\section*{Reading a limit temperature and a heat capacity out of limiting oxygen concentrations}

Methane is inerted with blends of nitrogen and a second gas X. Let $y$ be the mole fraction of X in the inert blend, and let $L$ be the limiting oxygen concentration (LOC), given as a mole fraction of the whole mixture. The readings below were made for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{lccccc}
\hline
$y$ & 0 & 1/4 & 1/2 & 3/4 & 1 \\
$L$ (\%) & 11.9 & 12.9 & 13.6 & 14.6 & 15.3 \\
\hline
\end{tabular}
\end{center}

Each $L$ has an independent standard uncertainty $\sigma_L$ of 0.1 percentage points. The values of $y$ carry no error, and every mixture starts at $T_0=$ 300 K. Two quantities are to be found: the limit temperature $T_L$ and the molar heat capacity $C_X$ of gas X.

\subsection*{Step 1: the energy balance}

The model rests on these premises:
\begin{itemize}
\item The mixture is stoichiometric and burns completely, adiabatically and at constant pressure: $\mathrm{CH_4+2\,O_2\rightarrow CO_2+2\,H_2O(g)}$. Thus $\nu=2$ moles of oxygen are used per mole of fuel.
\item A flame can propagate if the adiabatic final temperature reaches $T_L$. The same $T_L$ holds for every inert blend.
\item The gases are ideal, and neither nitrogen nor X reacts.
\item Heat capacities are constants, understood as means between $T_0$ and $T_L$.
\end{itemize}

Three parameters are assumed: a heat of combustion $Q=$ 800 kJ/mol of fuel, released at $T_0$; a heat capacity $C_P=$ 130 J/(mol K) for the products of one mole of fuel together; and $C_N=$ 32 J/(mol K) for nitrogen. The inferred values therefore belong to this model.

Write $\Delta=T_L-T_0$. The products take up the sensible enthalpy $H_P=C_P\Delta$, and one mole of inert blend takes up $H_I=C_I\Delta$, where
\begin{equation}
C_I=(1-y)C_N+yC_X .
\label{eq:blend}
\end{equation}

\textbf{Predict.} With $m$ moles of inert gas per mole of fuel, what condition puts the mixture at the limit?

\textbf{Answer.} The heat released must just warm products and inert gas to $T_L$:
\begin{equation}
Q=H_P+mH_I
\quad\Longrightarrow\quad
m=\frac{Q-H_P}{H_I}.
\label{eq:m}
\end{equation}
More inert gas gives a lower final temperature, so mixtures with larger $m$ do not reach $T_L$. Here $m$ counts all inert gas, including any nitrogen that entered with air. One mole of fuel, $\nu$ moles of oxygen and $m$ moles of inert gas give
\begin{equation}
L=\frac{\nu}{1+\nu+m}.
\label{eq:loc}
\end{equation}

\textbf{Predict.} At fixed $T_L$, does an inert gas with a larger heat capacity raise or lower $L$?

\textbf{Answer.} It raises $L$. Differentiating at fixed $Q$ and $H_P$,
\begin{equation}
\frac{\partial L}{\partial H_I}
=\frac{\nu}{(1+\nu+m)^2}\,\frac{m}{H_I}
=\frac{L^2m}{\nu H_I}>0 .
\label{eq:sign}
\end{equation}
Each mole absorbs more heat, so fewer moles suffice, and the oxygen is less diluted at the limit. The readings rise with $y$; in this model that means $C_X>C_N$.

\subsection*{Step 2: find a straight line}

Inserting $m$ into the expression for $L$ gives $L=\nu H_I/[Q-H_P+(1+\nu)H_I]$. Here $H_I$ is linear in $y$, and the term $(1+\nu)H_I$ in the denominator makes a plot of $L$ against $y$ curved.

\textbf{Predict.} Which function of $L$ is linear in $y$?

\textbf{Answer.} Take $z=1/m$. Solving the expression for $L$ gives $m=\nu/L-1-\nu$, and hence
\begin{equation}
z=\frac{L}{\nu-(1+\nu)L}.
\label{eq:z}
\end{equation}
The energy balance gives the same quantity as
\begin{equation}
z=\frac{C_I\Delta}{Q-C_P\Delta}=a+by,
\label{eq:line}
\end{equation}
with
\begin{equation}
a=\frac{C_N\Delta}{Q-C_P\Delta},\qquad
b=\frac{(C_X-C_N)\Delta}{Q-C_P\Delta}.
\label{eq:ab}
\end{equation}
Two line parameters thus determine two unknowns.

\subsection*{Step 3: carry the reading errors to the line}

To first order, an error in $L$ is multiplied by the slope of $z(L)$:
\begin{equation}
\sigma_z=\frac{dz}{dL}\,\sigma_L
=\frac{\nu\,\sigma_L}{[\nu-(1+\nu)L]^2}.
\label{eq:sigz}
\end{equation}

\textbf{Predict.} All five readings have the same $\sigma_L$. Do the five values of $z$ deserve equal weight?

\textbf{Answer.} No. The denominator shrinks as $L$ grows, so $\sigma_z$ grows along the table:

\begin{center}
\begin{tabular}{ccc}
\hline
$y$ & $z$ & $\sigma_z$ \\
\hline
0 & 0.0724 & 0.00074 \\
1/4 & 0.0800 & 0.00077 \\
1/2 & 0.0854 & 0.00079 \\
3/4 & 0.0935 & 0.00082 \\
1 & 0.0993 & 0.00084 \\
\hline
\end{tabular}
\end{center}

Let $w_i=1/\sigma_{z,i}^2$, and define
\begin{equation}
S_k=\sum_i w_iy_i^k,\qquad
Z_k=\sum_i w_iy_i^kz_i,\qquad
D=S_0S_2-S_1^2 .
\end{equation}
Minimising $\chi^2=\sum_i w_i(z_i-a-by_i)^2$ yields $S_0a+S_1b=Z_0$ and $S_1a+S_2b=Z_1$. Their solution is
\begin{equation}
a=\frac{S_2Z_0-S_1Z_1}{D},\qquad
b=\frac{S_0Z_1-S_1Z_0}{D}.
\label{eq:fit}
\end{equation}
Both are linear in the $z_i$ when the weights are held at their tabulated values. The coefficients of $z_i$ are $w_i(S_2-S_1y_i)/D$ in $a$ and $w_i(S_0y_i-S_1)/D$ in $b$. Since the errors are independent with variances $1/w_i$, summing products of these coefficients divided by $w_i$ gives
\begin{equation}
V_{aa}=\frac{S_2}{D},\qquad V_{bb}=\frac{S_0}{D},\qquad
V_{ab}=-\frac{S_1}{D}.
\label{eq:cov}
\end{equation}
The numbers are $a=$ 0.0727 with standard uncertainty 0.0006, and $b=$ 0.0269 with standard uncertainty 0.0010.

\subsection*{Step 4: recover the physical parameters}

\textbf{Predict.} Which of the assumed parameters $Q$, $C_P$ and $C_N$ does $C_X$ need?

\textbf{Answer.} It needs $C_N$. In the ratio $b/a$ the common factor $\Delta/(Q-C_P\Delta)$ cancels, while $\Delta$ follows from $a$:
\begin{equation}
C_X=C_N\left(1+\frac ba\right),\qquad
T_L=T_0+\frac{aQ}{C_N+aC_P}.
\label{eq:inv}
\end{equation}
Insertion gives $C_X=$ 43.8 J/(mol K) and $T_L=$ 1702.5 K.

\subsection*{Step 5: carry the errors to the answer}

For the limit temperature, one derivative is enough:
\begin{equation}
\sigma_{T_L}=\frac{QC_N}{(C_N+aC_P)^2}\sqrt{V_{aa}} .
\label{eq:sigT}
\end{equation}
This is 8.7 K.

For $C_X$, both $a$ and $b$ enter, and their errors are correlated.

\textbf{Predict.} Does including the negative covariance make the uncertainty of $C_X$ larger or smaller?

\textbf{Answer.} Larger. An intercept that comes out too high tends to go with a slope that comes out too low, and with $b>0$ both shifts lower $b/a$. The derivatives of $b/a$ are $-b/a^2$ and $1/a$, so
\begin{equation}
\sigma_{C_X}=C_N\sqrt{\frac{b^2}{a^4}V_{aa}+\frac{1}{a^2}V_{bb}
-\frac{2b}{a^3}V_{ab}} .
\label{eq:sigC}
\end{equation}
The last term is positive because $V_{ab}<0$. The result is 0.52 J/(mol K); dropping the covariance would give 0.45 J/(mol K).

The random reading errors therefore leave
\begin{equation}
T_L=(1702.5\pm 8.7)\ \mathrm{K},\qquad
C_X=(43.8\pm 0.52)\ \mathrm{J/(mol\,K)} .
\label{eq:result}
\end{equation}
With $C_N$ held at its assumed value, $C_X-C_N$ exceeds ten times $\sigma_{C_X}$.

The assumed parameters carry through separately. At fixed $C_N$ and $C_P$, $\Delta$ is proportional to $Q$, so a relative error in $Q$ appears unchanged in $\Delta$ and leaves $C_X$ untouched. A relative error in $C_N$ appears unchanged in $C_X$.

\subsection*{Step 6: check the fit against the readings}

Putting the inferred $T_L$ and $C_X$ back into the energy balance gives LOC values of 11.93, 12.82, 13.69, 14.52 and 15.33 \%, in the order of the table. Each differs from its reading by less than $\sigma_L$.

The plot below shows the five readings with the LOC from the energy balance, for $T_L$ fixed at 1702.5 K and $C_X$ at 43.8 J/(mol K), and the same curve shifted up and down by $\sigma_L=$ 0.1 percentage points. All readings lie between the shifted curves, and they fall alternately below and above the model curve.

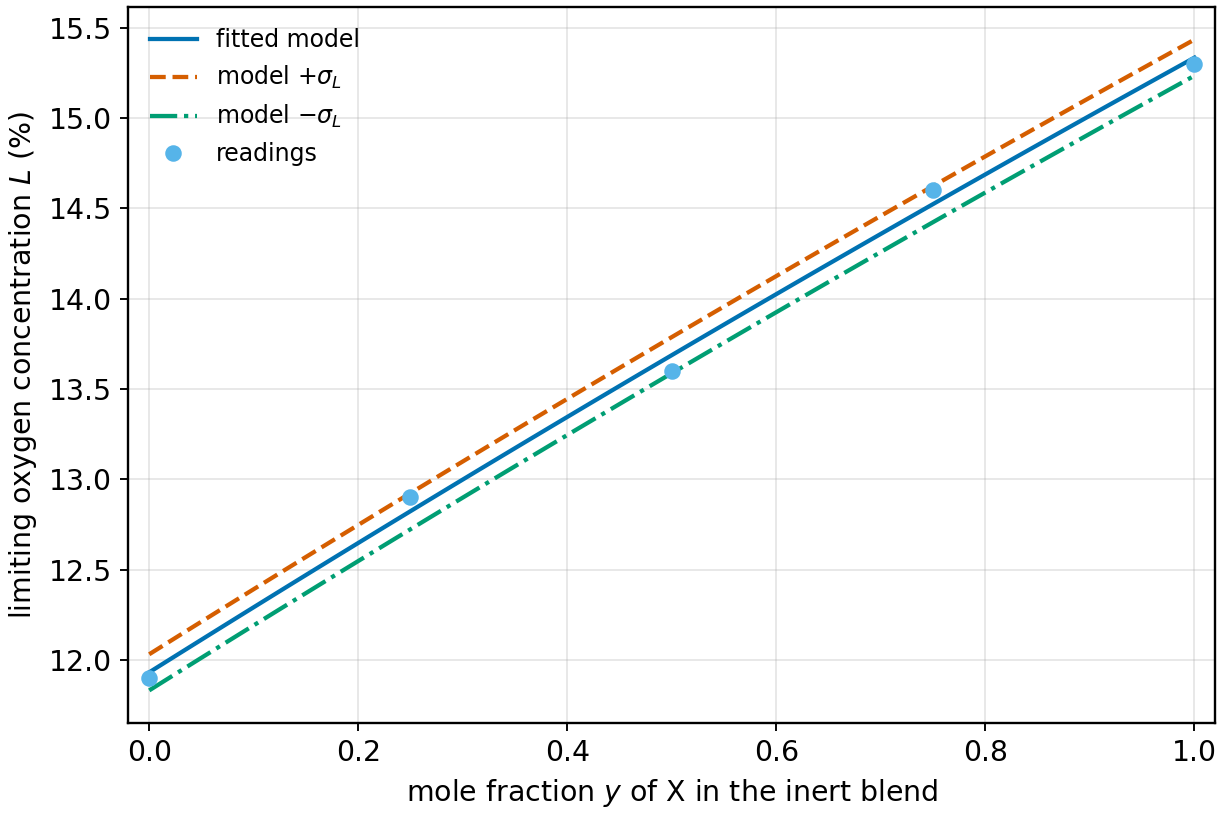

The minimum of $\chi^2$ is 2.1. Five readings and two fitted parameters give an expected value of 3 if the line and the stated uncertainties are right. The scatter found is below that expectation, so it gives no reason to enlarge the uncertainties.

\subsection*{Your turn: an error shared by all readings}

Suppose that the oxygen analyser reads high by a common factor $1+\varepsilon$, with $\varepsilon=$ 1 \%. Use the two pure-gas readings, $z_0$ at $y=0$ and $z_1$ at $y=1$, so that $C_X/C_N=z_1/z_0$ and $\Delta=z_0Q/(C_N+z_0C_P)$.

\textbf{Predict.} Which result is shifted by the larger relative amount, $\Delta$ or $C_X$?

\textbf{Solution.} With $\delta L=\varepsilon L$, the slope of $z(L)$ gives
\begin{equation}
\frac{\delta z}{z}=\frac{\nu\,\varepsilon}{\nu-(1+\nu)L}
=\varepsilon\,[1+(1+\nu)z].
\label{eq:scale}
\end{equation}
Subtracting the relative shifts of $z_1$ and $z_0$ removes the leading $\varepsilon$:
\begin{equation}
\frac{\delta C_X}{C_X}=\varepsilon(1+\nu)(z_1-z_0),\qquad
\frac{\delta\Delta}{\Delta}
=\frac{C_N}{C_N+z_0C_P}\,\varepsilon\,[1+(1+\nu)z_0].
\label{eq:shifts}
\end{equation}
These are 0.08 \% for $C_X$ and 0.94 \% for $\Delta$. The limit temperature moves by 13.2 K, more than its random uncertainty in the five-point fit, whereas $C_X$ moves by less than its own. The ratio of heat capacities is thus protected against a shared scale error, and the limit temperature calls for a calibrated analyser.